# Individual correlation energies in an ensemble and their density-driven part

## Premises and definitions

I consider $N$ electrons with Hamiltonian $\hat H=\hat T+\hat W+\hat V$, where $\hat T$ is the kinetic energy, $\hat W$ the repulsion and $\hat V=\int v\,\hat n\,d\mathbf r$. On a lattice the integrals become sums over sites. All states are normalised and belong to one spin sector, such as the singlets. I make four assumptions.

1. The lowest eigenstates $\Psi_0,\dots,\Psi_M$ of $\hat H$, with energies $E_0<\dots<E_M$, are nondegenerate. The potential $v$ does not depend on the ensemble weights.
2. The independent weights are $\mathbf w=(w_1,\dots,w_M)$, with $w_0=1-\sum_{I>0}w_I$ and $w_0>w_1>\dots>w_M>0$.
3. The weighted density $n^{\mathbf w}$ of these states, and each density near it, is the weighted density of the lowest $M+1$ eigenstates of a Kohn–Sham (KS) Hamiltonian $\hat T+\hat V_s$. These eigenstates are nondegenerate, and the local potential $v_s$ is unique up to a constant.
4. The KS potential, the KS states and the functionals defined below are differentiable in the weights and in the density at fixed $N$.

Sums over $K$ run from $0$ to $M$. Writing $\Phi_K^{\mathbf w}$ for the KS states that belong to $n^{\mathbf w}$, I have

$$n^{\mathbf w}=\sum_K w_K\,n_{\Psi_K}=\sum_K w_K\,n_{\Phi_K^{\mathbf w}}.\tag{1}$$

This condition matches the weighted sums and does not require the separate terms to agree. I abbreviate

$$f_K=\langle\Psi_K|\hat T+\hat W|\Psi_K\rangle,\qquad g_K^{\mathbf w}=\langle\Phi_K^{\mathbf w}|\hat T+\hat W|\Phi_K^{\mathbf w}\rangle .$$

By the Gross–Oliveira–Kohn principle, for decreasing weights the weighted expectation value of $\hat H$ over orthonormal states is smallest for the lowest eigenstates taken in order. Let $F^{\mathbf w}[n]$ be the minimum of the weighted expectation value of $\hat T+\hat W$ over orthonormal sets with weighted density $n$. Then $F^{\mathbf w}[n]+\int v\,n\,d\mathbf r$ has its minimum at $n^{\mathbf w}$, so that

$$F^{\mathbf w}[n^{\mathbf w}]=\sum_K w_Kf_K,\qquad \left.\frac{\delta F^{\mathbf w}}{\delta n}\right|_{n^{\mathbf w}}=-v+\text{const}.\tag{2}$$

Let $G^{\mathbf w}[n]$ be the weighted expectation value of $\hat T+\hat W$ in the KS states of $n$. This is the KS kinetic energy plus the Hartree-exchange energy, which in my convention is the weighted KS expectation value of $\hat W$. The ensemble correlation functional and its potential are

$$E_c^{\mathbf w}[n]=F^{\mathbf w}[n]-G^{\mathbf w}[n],\qquad v_c^{\mathbf w}=\left.\frac{\delta E_c^{\mathbf w}}{\delta n}\right|_{n^{\mathbf w}}.\tag{3}$$

I define the correlation energy of state $J$ as

$$E_{c,J}=f_J-g_J^{\mathbf w}.\tag{4}$$

Since $G^{\mathbf w}[n^{\mathbf w}]=\sum_K w_Kg_K^{\mathbf w}$, equations (2) and (3) give

$$E_c^{\mathbf w}\equiv E_c^{\mathbf w}[n^{\mathbf w}]=\sum_K w_K\,E_{c,K}.\tag{5}$$

## Extracting one state from a weighted sum

To recover a single term of (5), I introduce the derivative along the line from the current weights towards the pure state $J$:

$$\mathcal D_J=\sum_{I>0}(\delta_{IJ}-w_I)\frac{d}{dw_I}.\tag{6}$$

For $K>0$ it gives $\mathcal D_Jw_K=\delta_{JK}-w_K$ directly. For $K=0$ I use $dw_0/dw_I=-1$:

$$\mathcal D_Jw_0=-\sum_{I>0}(\delta_{IJ}-w_I)=-(1-\delta_{J0})+(1-w_0)=\delta_{J0}-w_0 .$$

The same rule therefore holds for every $K$. For a weighted sum $A=\sum_K w_KA_K$ with differentiable terms, the product rule gives

$$\mathcal D_JA=\sum_K(\delta_{JK}-w_K)A_K+\sum_K w_K\mathcal D_JA_K .$$

The first sum equals $A_J-A$, so

$$A_J=A+\mathcal D_JA-\sum_K w_K\,\mathcal D_JA_K.\tag{7}$$

Now I set $A_K=E_{c,K}$, for which $A=E_c^{\mathbf w}$ by (5). The interacting states do not depend on the weights, by premise 1, so $\mathcal D_JE_{c,K}=-\mathcal D_Jg_K^{\mathbf w}$. Inserting this in (7) gives the individual correlation energy:

$$\boxed{E_{c,J}=E_c^{\mathbf w}+\sum_{I>0}(\delta_{IJ}-w_I)\left[\frac{dE_c^{\mathbf w}[n^{\mathbf w}]}{dw_I}+\sum_K w_K\frac{d\langle\Phi_K^{\mathbf w}|\hat T+\hat W|\Phi_K^{\mathbf w}\rangle}{dw_I}\right]}\tag{8}$$

The derivatives are total derivatives at fixed $v$. Because $dn^{\mathbf w}/dw_I=n_{\Psi_I}-n_{\Psi_0}$, the chain rule turns the first of them into

$$\frac{dE_c^{\mathbf w}[n^{\mathbf w}]}{dw_I}=\left.\frac{\partial E_c^{\mathbf w}[n]}{\partial w_I}\right|_{n^{\mathbf w}}+\int v_c^{\mathbf w}\,(n_{\Psi_I}-n_{\Psi_0})\,d\mathbf r .$$

## Why the KS states move

I apply (7) to each of the two sums in (1):

$$n_{\Psi_J}=n^{\mathbf w}+\mathcal D_Jn^{\mathbf w},\qquad n_{\Phi_J^{\mathbf w}}=n^{\mathbf w}+\mathcal D_Jn^{\mathbf w}-\sum_K w_K\mathcal D_Jn_{\Phi_K^{\mathbf w}} .$$

Subtraction gives the density mismatch of state $J$,

$$\Delta n_J\equiv n_{\Psi_J}-n_{\Phi_J^{\mathbf w}}=\sum_K w_K\,\mathcal D_Jn_{\Phi_K^{\mathbf w}}.\tag{9}$$

If a KS state has a density different from that of its interacting partner, the right side is nonzero, and the KS states must change with the weights to maintain (1).

I split (8) accordingly, defining a state-driven (SD) and a density-driven (DD) part:

$$E_{c,J}^{\rm SD}=E_c^{\mathbf w}+\mathcal D_JE_c^{\mathbf w},\qquad E_{c,J}^{\rm DD}=\sum_K w_K\,\mathcal D_Jg_K^{\mathbf w}.\tag{10}$$

To express the second part through the mismatch, I follow the line $w_I(\lambda)=w_I+\lambda(\delta_{IJ}-w_I)$. I let the KS states move along it but combine them with the original weights:

$$\tilde n_\lambda=\sum_K w_K\,n_{\Phi_K^{\mathbf w(\lambda)}} .$$

These states are the lowest eigenstates of one KS Hamiltonian. By the uniqueness in premise 3 they are, for small $\lambda$, the KS states of $\tilde n_\lambda$ at weights $\mathbf w$. Hence

$$G^{\mathbf w}[\tilde n_\lambda]=\sum_K w_K\,g_K^{\mathbf w(\lambda)} .$$

At $\lambda=0$ the derivative of the right side is $E_{c,J}^{\rm DD}$, and $d\tilde n_\lambda/d\lambda=\Delta n_J$ by (9). Equations (2) and (3) give $\delta G^{\mathbf w}/\delta n=-v-v_c^{\mathbf w}+\text{const}$. The constant drops out because $\Delta n_J$ integrates to zero, which leaves

$$E_{c,J}^{\rm DD}=-\int\left(v+v_c^{\mathbf w}\right)\Delta n_J\,d\mathbf r.\tag{11}$$

The density-driven part thus vanishes when the KS state $J$ has the density of $\Psi_J$. In that case the state-driven part is the whole of $E_{c,J}$.

Finally, $\sum_Jw_J(\delta_{IJ}-w_I)=w_I-w_I=0$ for each $I>0$, so the definitions (10) obey

$$\sum_Jw_JE_{c,J}^{\rm SD}=E_c^{\mathbf w},\qquad \sum_Jw_JE_{c,J}^{\rm DD}=0.\tag{12}$$

With this split, the density-driven terms redistribute correlation energy among the states without changing the ensemble value.

## The asymmetric Hubbard dimer

I take two electrons on sites A and B. The assumed model parameters are the hopping $t>0$, the on-site repulsion $U>0$ and the site energies $-\Delta v/2$ on A and $+\Delta v/2$ on B. The singlet basis consists of both electrons on A, one on each site, and both on B. With phases chosen to make the hopping elements negative,

$$\hat T=-2tS_x,\qquad \hat W=US_z^2,\qquad \hat V=-\Delta v\,S_z,$$

$$S_x=\frac1{\sqrt2}\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix},\qquad S_z=\begin{pmatrix}1&0&0\\0&0&0\\0&0&-1\end{pmatrix}.$$

The density is fixed by the single number $m=\langle S_z\rangle=(n_A-n_B)/2$. The Hamiltonian is symmetric and tridiagonal with nonzero hopping elements, so its levels are nondegenerate. They solve

$$E\left[(E-U)^2-\Delta v^2\right]-4t^2(E-U)=0.\tag{13}$$

With $\Omega=\sqrt{4t^2+\Delta v^2}$, the Hellmann–Feynman theorem and implicit differentiation of (13) give

$$m_J=-\frac{\partial E_J}{\partial\Delta v}=\frac{2\Delta v\,E_J}{\Omega^2-U^2+4UE_J-3E_J^2},\qquad f_J=E_J+\Delta v\,m_J.\tag{14}$$

Zero is not a root of (13) for $U>0$. Therefore $m_1\neq0$ whenever $\Delta v\ne0$.

The KS Hamiltonian has an asymmetry $\Delta v_s$. I write it as $-\Omega_s(yS_x+xS_z)$, with $\Omega_s=\sqrt{4t^2+\Delta v_s^2}$, $x=\Delta v_s/\Omega_s$ and $y=\sqrt{1-x^2}$, so that $\Delta v_s=2tx/y$. Its eigenvectors, with energies $-\Omega_s$, $0$ and $\Omega_s$, are

$$\Phi_0=\begin{pmatrix}(1+x)/2\\ y/\sqrt2\\ (1-x)/2\end{pmatrix},\quad \Phi_1=\begin{pmatrix}-y/\sqrt2\\ x\\ y/\sqrt2\end{pmatrix},\quad \Phi_2=\begin{pmatrix}(1-x)/2\\ -y/\sqrt2\\ (1+x)/2\end{pmatrix}.\tag{15}$$

The ground state has $m=x$, and the first excited state has $m=0$ for every KS potential. Their expectation values of $\hat T+\hat W$ are

$$g_0=-2t\sqrt{1-x^2}+\frac U2(1+x^2),\qquad g_1=U(1-x^2).\tag{16}$$

I give these two states the weights $1-w$ and $w$, with $0<w<1/2$, and set $r=w/(1-w)$. Condition (1) reads $(1-w)x=(1-w)m_0+wm_1$, so

$$x=m_0+r\,m_1,\qquad \frac{dx}{dw}=\frac{m_1}{(1-w)^2}.\tag{17}$$

The Gross–Oliveira–Kohn principle applied to $\pm S_z$ bounds the magnitude of the weighted $m$ by $1-w$. Equality would require $\Psi_0$ to have both electrons on one site, and such a state is not an eigenstate for $t>0$. Thus $|x|<1$, and premise 3 is satisfied.

The mismatches are $\Delta m_1=m_1$ and $\Delta m_0=m_0-x=-rm_1$. The KS ground state carries the polarisation that the KS excited state lacks, in an amount that depends on $w$.

Here $\mathcal D_0=-w\,d/dw$ and $\mathcal D_1=(1-w)\,d/dw$. From (16), $dg_0/dx=\Delta v_s+Ux$ and $dg_1/dx=-2Ux$. Equations (10) and (17) then give

$$E_{c,1}^{\rm DD}=m_1\left[\Delta v_s+Ux(1-2r)\right],\qquad E_{c,0}^{\rm DD}=-r\,E_{c,1}^{\rm DD}.\tag{18}$$

In the symmetric dimer $m_1=0$ by (14), and both terms vanish at every $U$.

## Expansion to second order in $U/t$

I hold $t$, $\Delta v$ and $w$ fixed and define

$$c=\frac{\Delta v}{\Omega},\quad s=\frac{2t}{\Omega},\quad a=Uc^2s^2,\quad b=\frac{U^2c^2s^2}{\Omega},\quad \epsilon=\frac{U^2s^4}{8\Omega}.$$

The unperturbed states are (15) with $x=c$ and $y=s$, and their energies are $-\Omega$, $0$ and $\Omega$. In this basis

$$\hat W=U\begin{pmatrix}(1+c^2)/2&-cs/\sqrt2&s^2/2\\-cs/\sqrt2&s^2&cs/\sqrt2\\ s^2/2&cs/\sqrt2&(1+c^2)/2\end{pmatrix}.$$

Nondegenerate perturbation theory gives

$$E_0=-\Omega+\frac U2(1+c^2)-\frac b2-\epsilon+O(U^3),\qquad E_1=Us^2+O(U^3).$$

In $E_1$ the second-order shifts from the levels below and above, $+b/2$ and $-b/2$, cancel. Nondegenerate eigenvalues are analytic in the parameters, so I may differentiate term by term. With $\partial\Omega/\partial\Delta v=c$ and $\partial c/\partial\Delta v=s^2/\Omega$,

$$m_0=c-\frac{Ucs^2}{\Omega}+O(U^2),\qquad m_1=\frac{2Ucs^2}{\Omega}+O(U^3).$$

It follows that $\Delta v\,m_1=2a+O(U^3)$ and, from (17),

$$\xi\equiv x-c=(2r-1)\frac{Ucs^2}{\Omega}+O(U^2).\tag{19}$$

**From the definition.** Using $m_0=x-rm_1$, I write (4) for the ground state as

$$E_{c,0}=E_0-\left[g_0-\Delta v\,x\right]-r\,\Delta v\,m_1 .$$

The function $-2t\sqrt{1-x^2}-\Delta v\,x$ is stationary at $x=c$, with value $-\Omega$ and second derivative $\Omega/s^2$. Therefore

$$g_0-\Delta v\,x=-\Omega+\frac U2(1+c^2)+\frac{\Omega\xi^2}{2s^2}+Uc\,\xi+O(U^3).$$

The second-order part of $\xi$ enters here at third order. By (19), the two terms containing $\xi$ add up to $b(2r^2-1/2)$. For the excited state, $g_1=Us^2-2Uc\,\xi+O(U^3)$. Dropping $O(U^3)$ for the rest of this section, I obtain

$$E_{c,0}=-2ra-\epsilon-2r^2b,\qquad E_{c,1}=2a+2(2r-1)b.\tag{20}$$

**From the ensemble formula.** In the weighted sum (5) the terms in $a$ cancel, because $(1-w)r=w$. With $dr/dw=(1+r)^2$ and $w(1+r)=r$,

$$E_c^w=-(1-w)\epsilon-2w(1-r)b,\qquad \frac{dE_c^w}{dw}=\epsilon-2(1-2r-r^2)b.\tag{21}$$

Adding $-w$ or $1-w$ times the derivative to $E_c^w$ gives the state-driven parts,

$$E_{c,0}^{\rm SD}=-\epsilon-2r^2b,\qquad E_{c,1}^{\rm SD}=2(2r-1)b.\tag{22}$$

For the density-driven parts I expand $\Delta v_s=2tx/\sqrt{1-x^2}$ to first order:

$$\Delta v_s=\Delta v+\frac{\Omega\,\xi}{s^2}+O(U^2)=\Delta v+(2r-1)Uc+O(U^2).$$

The first-order terms in the bracket of (18) cancel, leaving $\Delta v+O(U^2)$. Since $m_1$ is of first order,

$$E_{c,0}^{\rm DD}=-2ra,\qquad E_{c,1}^{\rm DD}=2a.\tag{23}$$

The sums of (22) and (23) reproduce (20), as (8) requires. For $\Delta v\neq0$ the individual correlation energies begin at first order in $U$, whereas the ensemble correlation energy begins at second order. The first-order terms are density-driven and the second-order terms are state-driven.

## Numerical illustration

I take the dimer as a model of a two-site defect in a semiconductor, with assumed values $t$ = 1 eV, $\Delta v$ = 1.5 eV and $U$ = 0.25 eV, and I choose $w$ = 0.2. These give $a$ = 57.6 meV, $b$ = 5.76 meV and $\epsilon$ = 1.28 meV.

Solving (13) and using (14), I find $m_0$ = 0.5605 and $m_1$ = 0.0766. The two KS states have instead $m$ = 0.5797 and $m=0$, at $\Delta v_s$ = 1.423 eV.

The second-order column below comes from (20)–(23). In the unexpanded column I evaluate the totals from (4) and (5), the state-driven parts from (10) by differentiating (5) along (17), and the density-driven parts from (18).

| Quantity | Second order (meV) | Unexpanded (meV) |
|---|---|---|
| $E_{c,0}^{\rm SD}$ | -2.00 | -2.15 |
| $E_{c,0}^{\rm DD}$ | -28.80 | -28.65 |
| $E_{c,0}$ | -30.80 | -30.80 |
| $E_{c,1}^{\rm SD}$ | -5.76 | -5.42 |
| $E_{c,1}^{\rm DD}$ | 115.20 | 114.61 |
| $E_{c,1}$ | 109.44 | 109.19 |
| $E_c^w$ | -2.75 | -2.80 |

The largest difference between the columns is 0.59 meV. In both columns the two parts add up to the individual correlation energy, in agreement with (8).

For each state of this model the density-driven part is more than ten times the state-driven part in magnitude, and it makes $E_{c,1}$ positive although $E_{c,1}^{\rm SD}$ is negative. The weighted, unexpanded density-driven contributions are -22.92 meV from the ground state and 22.92 meV from the excited state. They cancel according to (12), leaving the ensemble correlation energy of -2.80 meV as the weighted sum of the state-driven parts.

The magnitudes of the unexpanded density-driven and state-driven parts of both states are plotted against $U$ on logarithmic axes, at fixed $t$ = 1 eV, $\Delta v$ = 1.5 eV and $w$ = 0.2. At small $U$ the density-driven curves have slope 1 and the state-driven curves slope 2, as (23) and (22) predict. The density-driven part is the larger one for each state over the whole range shown, and its dominance grows as the repulsion weakens.

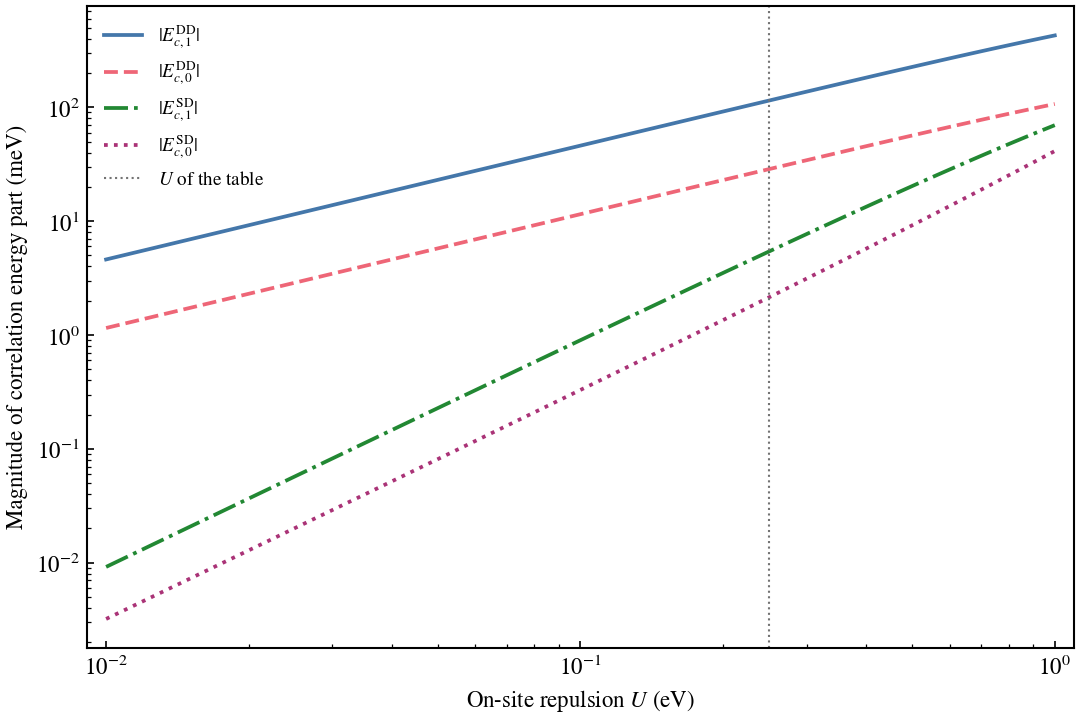

